Self-limited vacancy dipole at a metal gate

Dear colleague,

Positively charged oxygen vacancies in a gate oxide, close to the metal, lower the effective work function of the gate. The same charge raises the cost of the next vacancy, so the lowering limits itself. For doubly charged vacancies in equilibrium, the balance has a closed solution:

Φ − Φ_eff = (kT/2) W(x), with x = [4e²dN/(εkT)] exp(−G/kT).

Here W is the Lambert function, defined for x ≥ 0 as the non-negative solution of W exp(W) = x. Below I derive this formula, bound the error of its dilute limit, and show how it weakens the influence of the metal on Φ_eff.

1. Premises and conventions

The metal fills z < 0 and the oxide fills z > 0. The elementary charge e is positive, so an electron at electrostatic potential φ has potential energy −eφ. I set φ = 0 in the metal. All energies are per particle, and k is the Boltzmann constant.

(a) The vacancies lie in one plane, z = d. This plane offers N sites per area, of which n are vacant. Each vacancy carries the charge +2e.

(b) The two electrons released by each vacancy go to the Fermi level of the metal. The metal surface and the vacancy plane together are therefore neutral. No other charge produces a field in the oxide, so the oxide beyond the vacancies is field-free.

(c) The layer between metal and vacancies is a linear dielectric of absolute permittivity ε. The metal is an ideal conductor whose surface charge sits at z = 0. Neither ε nor d depends on n.

(d) G is the formation free energy of one isolated vacancy at zero applied field. It counts the removed oxygen at the chemical potential of a fixed reservoir and the two electrons at the metal's Fermi level. It includes the attraction between the vacancy and its own image charge, but not the entropy of choosing a site.

(e) Vacancies act on one another through their laterally averaged potential. Correlations between their positions are left out. This is the mean-field premise.

(f) The vacancies are in equilibrium at temperature T, and they are dilute: n is much smaller than N. Section 5 replaces this last condition by a bound.

The effective work function Φ_eff is the energy from the metal's Fermi level up to the vacuum reference of the field-free oxide. That reference lies a fixed energy, the electron affinity of the oxide, above its conduction band edge, and it follows the local electrostatic potential. Φ denotes the value of Φ_eff at n = 0. It contains any interface dipole that exists without vacancies, and I take that dipole to be independent of n.

2. From vacancy density to work function

Averaged over the plane, the vacancies form a sheet of charge 2en per area. Let F be the z component of the electric field. Gauss's law across the sheet reads

ε_b F(d⁺) − ε F(d⁻) = 2en,

where ε_b is the permittivity just beyond the sheet. By premise (b), F(d⁺) = 0, so ε_b drops out and

F = −2en/ε for 0 < z < d.

The minus sign says that the field points from the vacancies towards the metal. The potential at the vacancy plane is

Δ = φ(d) = −∫₀ᵈ F dz = 2end/ε.   (1)

Since the field vanishes for z > d, the whole oxide beyond the sheet sits at this potential Δ. It is positive, so electron levels there move down by eΔ relative to the metal's Fermi level. The vacuum reference moves with them:

Φ_eff = Φ − eΔ.   (2)

Equation (2) fixes the sign of the effect: positive charge in the oxide, balanced by electrons on the metal, lowers the effective work function.

3. From work function back to vacancy density

The density n follows from minimising the free energy per area, f(n), at fixed T and fixed oxygen chemical potential. It has three parts.

The first is the formation cost nG of isolated vacancies.

The second is the field energy. In a linear dielectric at constant temperature, the free energy stored per volume is εF²/2. Over the thickness d this gives

u(n) = (ε/2)(2en/ε)² d = 2e²n²d/ε.

The third is the entropy of arrangement. On an area A there are M = NA sites and m = nA vacancies, hence M!/[m!(M − m)!] arrangements. For large numbers, Stirling's formula ln m! ≈ m ln m − m gives the entropy per area

s(n) = −k [n ln(n/N) + (N − n) ln(1 − n/N)].

Together,

f(n) = nG + 2e²n²d/ε + kT [n ln(n/N) + (N − n) ln(1 − n/N)].   (3)

Now differentiate. The field energy contributes 4e²nd/ε, which by equation (1) equals 2eΔ. In the entropy term, the derivatives of the two products are ln(n/N) + 1 and −ln(1 − n/N) − 1. The constants cancel, and the stationarity condition is

G + 2eΔ + kT ln[n/(N − n)] = 0.   (4)

This has a direct reading. Adding one vacancy places a charge +2e at the potential Δ, so its formation free energy rises from G to G + 2eΔ. The field energy u is half of n·2eΔ, because the potential builds up as the sheet is charged. The cost of the next vacancy is nevertheless the full 2eΔ, because it is the derivative of a quadratic energy.

The second derivative of f is

f″(n) = 4e²d/ε + kT/n + kT/(N − n),

which is positive for 0 < n < N. The free energy is therefore strictly convex. Its slope runs from −∞ at n → 0 to +∞ at n → N, so equation (4) has one solution, and that solution is the minimum.

For dilute vacancies, N − n is replaced by N, and equation (4) becomes

n = N exp[−(G + 2eΔ)/kT].   (5)

4. Solving the feedback

Equations (1) and (5) contain the same two unknowns, n and Δ. Inserting (5) into (1) gives

Δ = (2edN/ε) exp(−G/kT) exp(−2eΔ/kT).

Multiply both sides by 2e/kT and define y = 2eΔ/kT. The prefactor becomes 4e²dN/(εkT), and

y = x exp(−y), with x = [4e²dN/(εkT)] exp(−G/kT).   (6)

Hence y exp(y) = x. For y ≥ 0 the left side has the derivative (1 + y) exp(y), which is positive, and it grows from 0 without bound. Each x ≥ 0 therefore has one solution y ≥ 0, namely y = W(x). Returning to energies, eΔ = kT y/2, so

Φ − Φ_eff = eΔ = (kT/2) W(x).   (7)

This is the result stated at the start. The two factors of 2 in the vacancy charge enter at different places. One makes the sheet charge 2en; the other makes the energy of a vacancy 2eΔ. Their product gives the 4 in x, while the second alone gives the 1/2 in front of W.

The parameter x also has a simple meaning. Without feedback, the density would be n₀ = N exp(−G/kT), and the lowering would be

eΔ₀ = 2e²n₀d/ε = (kT/2) x.

So x is the lowering without feedback, in units of kT/2, and W(x) is the lowering with feedback in the same units. From (5) and (6),

n/n₀ = exp(−y) = W(x)/x.   (8)

For x → 0 this ratio tends to 1, and the lowering is proportional to N. For x > e_N, where e_N is the base of natural logarithms, y exceeds 1, because y = 1 belongs to x = e_N. Taking the logarithm of y exp(y) = x gives

y = ln x − ln y.   (9)

With y > 1 it follows that y < ln x. Putting this upper limit into the last term of (9) gives a lower limit as well:

ln x − ln(ln x) < W(x) < ln x for x > e_N.   (10)

The growth has thus changed from linear to logarithmic. Differentiating (9) gives the response at any x:

dy/d(ln x) = y/(1 + y).   (11)

The right side is smaller than 1. A tenfold change of N, at fixed d, ε, G and T, therefore changes the lowering by less than (kT/2) ln 10. Likewise, at fixed T,

d(eΔ)/dG = −(1/2) y/(1 + y),

so an uncertainty δG in the formation energy changes the calculated lowering by less than δG/2.

5. What the dilute limit costs

Equation (5) ignores that a site can be vacated once at most. Equation (4) keeps this restriction, so the two can be compared within the same model. Let θ = n/N be the vacant fraction from the dilute formula. Let θ_s and y_s be the vacant fraction and the reduced lowering with site exclusion. Equation (4) can be written

θ_s = (1 − θ_s) exp(−G/kT − y_s).

Equation (1) makes y_s = [4e²dN/(εkT)] θ_s, and therefore

y_s exp(y_s) = x(1 − θ_s), that is, y_s = W(x(1 − θ_s)).   (12)

Since W increases with its argument, y_s < y, and the dilute formula overestimates the lowering. The excess can be bounded. The vacant fraction is proportional to the reduced lowering, so θ_s < θ, and

y_s > W(x(1 − θ)) for θ < 1.

Next, take any number r between 0 and 1. With y = W(x),

(ry) exp(ry) < r y exp(y) = rx.

Because y exp(y) increases with y, this means W(rx) > rW(x). With r = 1 − θ,

(1 − θ) y < y_s < y.   (13)

The relative error from neglecting site exclusion is therefore smaller than θ, the vacant fraction that the dilute formula itself predicts. You can evaluate (7), find θ from (5), and read off the bound without solving equation (4). This bound concerks site exclusion; the mean-field premise (e) remains a separate assumption.

6. Why the metal loses influence

So far the metal was fixed. Now compare metals with different Φ on the same oxide, with the same T, d, ε, N and oxygen chemical potential. Let the interface differ in Φ alone, so that the energy of the vacancy's ion core and its image attraction stay the same.

At zero field, the Fermi level lies Φ below the oxide's vacuum reference. Each released electron ends at that Fermi level. Raising Φ by one unit of energy therefore lowers G by two units, because a vacancy releases two electrons:

G = C − 2Φ,   (14)

where C does not depend on the metal. Combining (14) with (2), the cost of a vacancy in the actual field is

G + 2eΔ = C − 2Φ + 2(Φ − Φ_eff) = C − 2Φ_eff.

The vacancy density thus depends on the metal through the effective work function:

n = N exp[−(C − 2Φ_eff)/kT].

Insert this density into (1), and the result into (2):

Φ = Φ_eff + (2e²dN/ε) exp[(2Φ_eff − C)/kT].   (15)

The last term is eΔ. Its derivative with respect to Φ_eff is (2/kT)eΔ = y. Differentiating (15) therefore gives dΦ/dΦ_eff = 1 + y, and the inverse is

S = dΦ_eff/dΦ = 1/(1 + W(x)).   (16)

S is the pinning slope. For x → 0 it tends to 1, and Φ_eff follows the metal. As x grows, S falls towards 0, and the Fermi level becomes pinned relative to the oxide. The cause is the same feedback as before. A metal with larger Φ offers the released electrons a lower level, so more vacancies form, and their dipole takes back a share y/(1 + y) of the increase.

The same W(x) therefore sets two quantities that you can compare: the lowering at one metal, and the slope across metals. Eliminating W between (7) and (16) gives

S = 1/[1 + 2(Φ − Φ_eff)/kT].   (17)

Neither N, d, ε nor G appears in this relation. It tests the feedback itself, provided that the lowering and the slope refer to the same equilibrium temperature.

7. Reading a lowering backwards

If the lowering eΔ is known, equation (1) gives the vacancy density directly:

n = ε(eΔ)/(2e²d).

This step uses electrostatics and no equilibrium assumption. Equation (5) then yields the zero-field formation energy:

G = kT ln(N/n) − 2eΔ.   (18)

The last term removes the electrostatic cost. Leaving it out would give G + 2eΔ, the formation energy in the field of the other vacancies.

The temperature in (7) and (18) is the one at which the vacancies equilibrate. Suppose that they do so at T and that the stack is then cooled with n, d and ε unchanged. Equation (1) contains no temperature, so the lowering set at T persists. In that case kT in (7), (17) and (18) keeps its value at the equilibration temperature, and S compares stacks that were equilibrated there and cooled in the same way.

8. Numerical illustration: a model Ru/HfO₂ gate

Take a model of a Ru/HfO₂ interface at T = 900 K with G = 0.1 eV. The remaining parameters are assumed: a relative permittivity ε/ε₀ = 20, where ε₀ is the vacuum permittivity, a distance d = 0.5 nm, and a site density N = 10¹⁵ cm⁻². The results below belong to this model and are not measured properties of Ru/HfO₂.

The thermal energy is kT = 77.6 meV. The dimensionless prefactor is

4e²dN/(εkT) = 233,

and the Boltzmann factor is exp(−G/kT) = 0.275. Their product and its Lambert function are

x = 64.3 and W(x) = 3.05.

Equation (7) gives the lowering of the effective work function:

Φ − Φ_eff = (kT/2) W(x) = 0.118 eV.

Without feedback, the same parameters would give (kT/2)x = 2.49 eV. The feedback reduces the vacancy density from n₀ = 2.75 × 10¹⁴ cm⁻² to n = 1.31 × 10¹³ cm⁻².

The vacant fraction is θ = 0.0131. By (13), site exclusion can therefore lower the result by at most 1.54 meV. Solving equation (4) numerically gives a reduction of 0.38 meV, inside the bound.

The mean spacing n^(−1/2) is 2.77 nm, which is larger than d. The lateral averaging in premise (e) is thus an assumption of this illustration; it does not follow from a dense arrangement of charges.

A site density ten times smaller, with all else equal, would reduce the lowering by 61.1 meV. This is less than (kT/2) ln 10 = 89.3 meV, as equation (11) requires.

Solving the feedback in Section 4 turns the lowering (kT/2)x into (kT/2)W(x); both are plotted against G for T = 900 K, ε/ε₀ = 20, d = 0.5 nm and N = 10¹⁵ cm⁻². At large G the two curves nearly coincide. Towards smaller G they separate, and below the marked value W(x) = 1, at G = 0.345 eV, the lowering with feedback grows only slowly while the one without feedback continues its exponential rise.

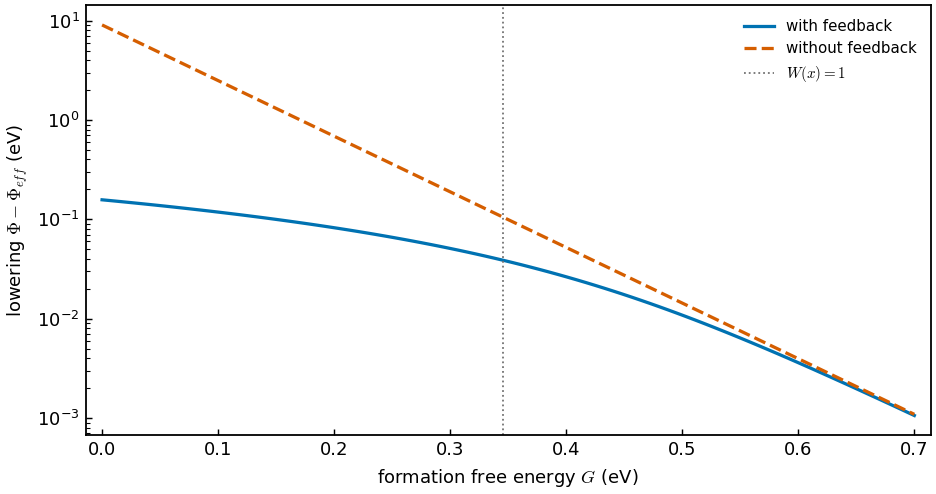

Finally, the pinning slope (16) is S = 0.247. In this model, a small increase of the metal's Φ passes on that fraction to Φ_eff, and the vacancy dipole cancels the rest.